\section*{Bath construction in density matrix embedding}

\subsection*{Premises and conventions}

I take a lattice of $N$ orthonormal orbitals per spin and single out $n$ of them as the fragment. The other $N-n$ form the environment. The state is a product of one Slater determinant for each spin, so I treat one spin at a time and drop the spin index until the example.

The determinant $|\Phi\rangle$ holds $M$ electrons, $0<M<N$, in orthonormal orbitals that form the columns of an $N\times M$ matrix $C$. An orbital with coefficient vector $x$ is created by $c^\dagger(x)=\sum_j x_j c_j^\dagger$. The one-body density matrix is
\begin{equation}
D_{jl}=\langle\Phi|c_l^\dagger c_j|\Phi\rangle=(CC^\dagger)_{jl}.
\end{equation}
Since $C^\dagger C=1$, it is the projector on the occupied orbitals: $D=D^\dagger=D^2$ and $\mathrm{Tr}\,D=M$. Steps 1 to 4 use these premises. Step 5 adds one about the mean-field Hamiltonian.

\subsection*{Step 1: idempotency in blocks}

I list the fragment orbitals first and write
\begin{equation}
D=\begin{pmatrix}D_{\rm f}&B\\ B^\dagger&D_{\rm e}\end{pmatrix},
\end{equation}
where $D_{\rm f}$ is $n\times n$ and $B$ is $n\times(N-n)$. The upper left, lower left and lower right blocks of $D^2=D$ give
\begin{align}
BB^\dagger&=D_{\rm f}(1-D_{\rm f}),\label{eq:ff}\\
D_{\rm e}B^\dagger&=B^\dagger(1-D_{\rm f}),\label{eq:ef}\\
B^\dagger B&=D_{\rm e}(1-D_{\rm e}).\label{eq:ee}
\end{align}
Whenever $D$ acts on a fragment or environment vector, I understand that vector to be padded with zeros.

\subsection*{Step 2: pairing fragment and bath orbitals}

The Hermitian block $D_{\rm f}$ has orthonormal eigenvectors, $D_{\rm f}u_i=\lambda_iu_i$ with $i=1,\dots,n$. By \eqref{eq:ff}, their images in the environment satisfy
\begin{equation}
(B^\dagger u_i)^\dagger(B^\dagger u_{i'})=\lambda_i(1-\lambda_i)\,\delta_{ii'}.\label{eq:gram}
\end{equation}
A squared norm is not negative, so $0\le\lambda_i\le1$. If $\lambda_i$ is 0 or 1, then $B^\dagger u_i=0$, and $u_i$ is an eigenvector of the full $D$. I call the other eigenvalues fractional, number them $i=1,\dots,r$ with $r\le n$, and denote by $n_1$ the number of eigenvalues equal to 1.

For each fractional eigenvalue I define a bath orbital
\begin{equation}
v_i=\frac{B^\dagger u_i}{\sqrt{\lambda_i(1-\lambda_i)}}.\label{eq:bath}
\end{equation}
Equation \eqref{eq:gram} makes the $v_i$ orthonormal, also when some $\lambda_i$ coincide. Applying \eqref{eq:ef} and \eqref{eq:ff} to $u_i$ gives
\begin{equation}
D_{\rm e}v_i=(1-\lambda_i)\,v_i,\qquad Bv_i=\sqrt{\lambda_i(1-\lambda_i)}\;u_i.\label{eq:pair}
\end{equation}
Each fractional fragment eigenvalue $\lambda_i$ thus has a partner in the environment with occupation $1-\lambda_i$.

\subsection*{Step 3: the rest of the environment, and the count}

Let $w$ be an environment vector orthogonal to all $v_i$. Each $B^\dagger u_i$ is either zero or proportional to $v_i$, so $u_i^\dagger Bw=0$ for all $n$ values of $i$. The $u_i$ span the fragment, hence $Bw=0$, and \eqref{eq:ee} gives $D_{\rm e}(1-D_{\rm e})w=0$.

These vectors $w$ form the orthogonal complement of a set of eigenvectors of the Hermitian $D_{\rm e}$, so $D_{\rm e}$ maps their space into itself. I diagonalise it there and find eigenvalues 0 or 1. Because $Bw=0$, the eigenvectors are also eigenvectors of $D$. I call the filled ones core orbitals and the empty ones virtual orbitals. The environment therefore has $r\le n$ orbitals of fractional occupation, however large $N$ is.

By \eqref{eq:bath} and \eqref{eq:pair}, $D$ maps the span of each pair $(u_i,v_i)$ into itself and acts there as
\begin{equation}
D^{(i)}=\begin{pmatrix}\lambda_i&\sqrt{\lambda_i(1-\lambda_i)}\\ \sqrt{\lambda_i(1-\lambda_i)}&1-\lambda_i\end{pmatrix}.
\end{equation}
This block has trace 1 and determinant 0. Its filled and empty eigenvectors are, respectively,
\begin{equation}
\phi_i=\sqrt{\lambda_i}\,u_i+\sqrt{1-\lambda_i}\,v_i,\qquad
\chi_i=\sqrt{1-\lambda_i}\,u_i-\sqrt{\lambda_i}\,v_i,
\end{equation}
so each pair holds one electron. I define the embedding space as the span of the fragment and bath orbitals. Its numbers of orbitals and electrons are
\begin{equation}
N_{\rm emb}=n+r,\qquad M_{\rm emb}=r+n_1,\label{eq:count}
\end{equation}
and the core holds the remaining $M-M_{\rm emb}$ electrons. If all $\lambda_i$ are fractional, then $r=n$ and $n_1=0$: the embedding space has $2n$ orbitals and $n$ electrons per spin. Since the $\phi_i$ are filled and the $\chi_i$ empty, this case requires $n\le M\le N-n$.

\subsection*{Step 4: the Schmidt decomposition}

A unitary change among the occupied orbitals multiplies a determinant by a phase. I choose as occupied orbitals the $\phi_i$, the $u_i$ with $\lambda_i=1$, and the core. With $a_i^\dagger=c^\dagger(u_i)$ and $b_i^\dagger=c^\dagger(v_i)$, I then have, up to a phase,
\begin{equation}
|\Phi\rangle=\prod_{i=1}^{r}\Bigl(\sqrt{\lambda_i}\,a_i^\dagger+\sqrt{1-\lambda_i}\,b_i^\dagger\Bigr)
\prod_{\lambda_i=1}a_i^\dagger\prod_{w\in\text{core}}c^\dagger(w)\,|0\rangle.\label{eq:state}
\end{equation}
I expand the first product and label each term by the subset $X\subseteq\{1,\dots,r\}$ of pairs whose electron sits in the fragment. Moving all fragment operators to the left produces a sign $\eta_X$:
\begin{equation}
|\Phi\rangle=\sum_X\eta_X\sqrt{\omega_X}\;|\alpha_X\rangle|\beta_X\rangle,\qquad
\omega_X=\prod_{i\in X}\lambda_i\prod_{i\notin X}(1-\lambda_i).\label{eq:schmidt}
\end{equation}
In $|\alpha_X\rangle$ the $u_i$ with $i\in X$ or $\lambda_i=1$ are filled. In $|\beta_X\rangle$ the core and the $v_i$ with $i\notin X$ are filled. Different subsets give different occupation patterns on both sides, so both families are orthonormal, and \eqref{eq:schmidt} is a Schmidt decomposition of rank $2^r$.

The $|\beta_X\rangle$ run through all occupation patterns of the bath. The Schmidt space, which I define as the span of all fragment states times all $|\beta_X\rangle$, is therefore the Fock space of the embedding orbitals with the core filled and the virtual orbitals empty. The weights $\omega_X$ are products of $r$ independent two-valued distributions, whose entropies add. The entanglement entropy per spin is
\begin{equation}
\mathcal S=-\sum_{i=1}^{r}\bigl[\lambda_i\ln\lambda_i+(1-\lambda_i)\ln(1-\lambda_i)\bigr].\label{eq:entropy}
\end{equation}

\subsection*{Step 5: the embedding reproduces the mean-field state}

I now assume that $|\Phi\rangle$ fills the $M$ lowest levels of $\hat h=\sum_{jl}h_{jl}c_j^\dagger c_l$, where $h$ is Hermitian with ascending eigenvalues $e_1,\dots,e_N$ and a gap, $e_M<e_{M+1}$. Then $hD=Dh$.

Let the columns of $W$ be the $n$ original fragment orbitals followed by the $r$ bath orbitals, and set
\begin{equation}
h_{\rm emb}=W^\dagger hW,\qquad D_{\rm emb}=W^\dagger DW.
\end{equation}
Projection on the Schmidt space removes every term of $\hat h$ that changes a core or virtual occupation. What remains is the one-body Hamiltonian with matrix $h_{\rm emb}$, plus a constant core energy.

The embedding space is spanned by eigenvectors of $D$. Hence $DW=WD_{\rm emb}$, and $D_{\rm emb}$ is a projector of rank $M_{\rm emb}$. This relation and its adjoint give
\begin{equation}
h_{\rm emb}D_{\rm emb}=W^\dagger hDW=W^\dagger DhW=D_{\rm emb}h_{\rm emb}.\label{eq:commute}
\end{equation}
The two matrices thus share an orthonormal eigenbasis, and it remains to show that the filled vectors are the lowest ones. Let $y$ belong to this basis. If $D_{\rm emb}y=y$, then $DWy=Wy$, so $Wy$ is a normalised combination of occupied levels of $h$. If $D_{\rm emb}y=0$, it is a combination of empty levels. Therefore
\begin{equation}
y^\dagger h_{\rm emb}y=(Wy)^\dagger h\,(Wy)\;
\begin{cases}\le e_M,&D_{\rm emb}y=y,\\ \ge e_{M+1},&D_{\rm emb}y=0.\end{cases}\label{eq:order}
\end{equation}
The ground state of $h_{\rm emb}$ with $M_{\rm emb}$ electrons is consequently unique and has density matrix $D_{\rm emb}$. Together with the core it is the state \eqref{eq:state}. In this sense the embedding is exact for the mean-field state: it returns $|\Phi\rangle$, and with it every fragment expectation value.

The first equality in \eqref{eq:commute} also gives the fragment's share of $\langle\hat h\rangle=\mathrm{Tr}\,(hD)$, including its share of the bonds that cross the boundary:
\begin{equation}
\mathcal E_{\rm f}\equiv\sum_{j=1}^{n}(hD)_{jj}=\sum_{j=1}^{n}(h_{\rm emb}D_{\rm emb})_{jj}.\label{eq:energy}
\end{equation}

\subsection*{Illustration: a $2\times2$ fragment in an antiferromagnetic mean field}

I take a periodic $L\times L$ square lattice with even $L$ and unit spacing, at half filling. For spin $\sigma=\pm1$,
\begin{equation}
h_\sigma=T-\sigma\Delta S.
\end{equation}
Here $T$ has elements $-t$ between nearest neighbours, $S$ is diagonal with entries $s_j=(-1)^{x_j+y_j}$, and $t,\Delta>0$. Hopping changes the sublattice, so $TS=-ST$ and $h_\sigma^2=T^2+\Delta^2$. The field couples $\mathbf k$ to $\mathbf k+(\pi,\pi)$, and each such pair has the levels $\pm E_{\mathbf k}$, with
\begin{equation}
E_{\mathbf k}=\sqrt{\varepsilon_{\mathbf k}^2+\Delta^2},\qquad\varepsilon_{\mathbf k}=-2t(\cos k_x+\cos k_y).
\end{equation}
The gap premise holds, and the projector on the negative levels is
\begin{equation}
D_\sigma=\tfrac12\Bigl[1-(T-\sigma\Delta S)(T^2+\Delta^2)^{-1/2}\Bigr].
\end{equation}
The inverse square root connects sites of the same sublattice. The $S$ term therefore supplies the on-site and next-nearest-neighbour elements, and the $T$ term the nearest-neighbour ones. With the fragment sites in the order $(0,0),(1,0),(1,1),(0,1)$,
\begin{equation}
D_{{\rm f},\sigma}=\frac12+\begin{pmatrix}\sigma p&g&\sigma q&g\\ g&-\sigma p&g&-\sigma q\\ \sigma q&g&\sigma p&g\\ g&-\sigma q&g&-\sigma p\end{pmatrix},
\end{equation}
where, with $\langle\cdot\rangle_{\mathbf k}$ the average over the $L^2$ allowed momenta,
\begin{equation}
p=\Bigl\langle\frac{\Delta}{2E_{\mathbf k}}\Bigr\rangle_{\mathbf k},\quad
g=-\Bigl\langle\frac{\varepsilon_{\mathbf k}\cos k_x}{2E_{\mathbf k}}\Bigr\rangle_{\mathbf k},\quad
q=\Bigl\langle\frac{\Delta\cos k_x\cos k_y}{2E_{\mathbf k}}\Bigr\rangle_{\mathbf k}.
\end{equation}
The vectors $(1,0,-1,0)$ and $(0,1,0,-1)$ are eigenvectors of $D_{{\rm f},\sigma}-\tfrac12$ with eigenvalues $\pm\sigma(p-q)$. The two symmetric combinations span a block with diagonal elements $\pm\sigma(p+q)$ and off-diagonal element $2g$. For either spin, then,
\begin{equation}
\lambda_{1,4}=\tfrac12\mp\sqrt{(p+q)^2+4g^2},\qquad\lambda_{2,3}=\tfrac12\mp(p-q).\label{eq:lambda}
\end{equation}

As model parameters I assume $L=4$ and $\Delta/t=1$, so that $N=16$ and $M=8$. The momentum sums give $p=0.3145$, $g=0.1724$ and $q=-0.0473$. Separately, I diagonalise the $12\times12$ environment block for spin up. It has four eigenvalues 1, four eigenvalues 0 and four fractional ones, which pair with \eqref{eq:lambda}:
\begin{center}
\begin{tabular}{ccc}
$i$ & $\lambda_i$ & fractional eigenvalue of $D_{\rm e}$\\ \hline
1 & 0.0638 & 0.9362\\
2 & 0.1382 & 0.8618\\
3 & 0.8618 & 0.1382\\
4 & 0.9362 & 0.0638
\end{tabular}
\end{center}
All four $\lambda_i$ are fractional, so \eqref{eq:count} gives 8 embedding orbitals with 4 electrons per spin. The Schmidt rank per spin is 16, and \eqref{eq:entropy} gives $\mathcal S=1.28$.

Building the spin-up bath from \eqref{eq:bath}, I find that $h_{\rm emb}/t$ has the levels $\pm1.048$, $\pm1.519$, $\pm2.236$ and $\pm3.014$. Its gap of $2.096\,t$ exceeds the lattice gap $2\Delta$, in agreement with \eqref{eq:order}. Filling the four lowest levels gives a spin-up occupation of 0.8145 on site $(0,0)$ and, from \eqref{eq:energy}, $\mathcal E_{\rm f}=-4.0168\,t$.

On the full lattice that occupation is $\tfrac12+p=0.8145$. For the energy I use $h_\sigma D_\sigma=\tfrac12[h_\sigma-(T^2+\Delta^2)^{1/2}]$, in which the staggered diagonal of $h_\sigma$ cancels over the fragment. This leaves $\mathcal E_{\rm f}=-2\langle E_{\mathbf k}\rangle_{\mathbf k}=-4.0168\,t$. The eight-orbital problem reproduces both lattice values.

How does the entanglement between fragment and bath depend on the staggered field? I plot the four eigenvalues \eqref{eq:lambda} against $\Delta/t$ for the $2\times2$ fragment at fixed $L=4$, and mark the value $\Delta/t=1$ used above. They remain fractional throughout, so the bath keeps its four orbitals, but as the field grows they move towards 0 and 1 in pairs symmetric about $\tfrac12$, and the entropy \eqref{eq:entropy} falls.

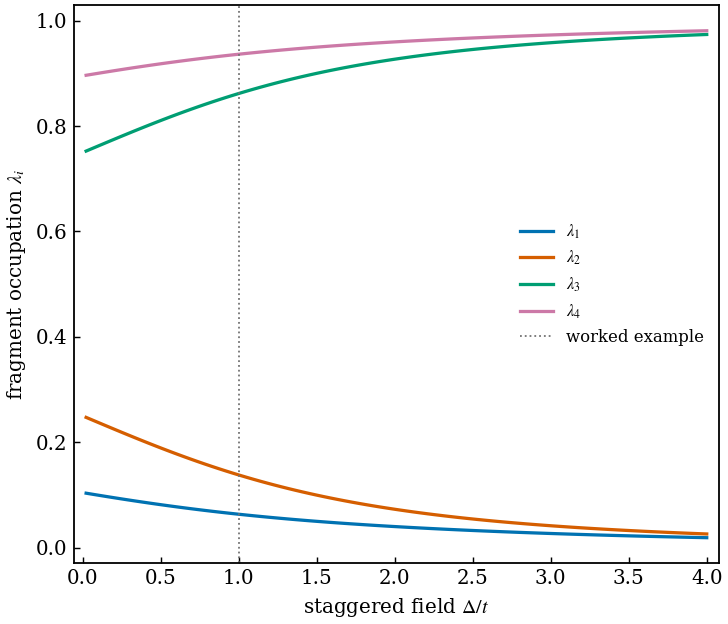

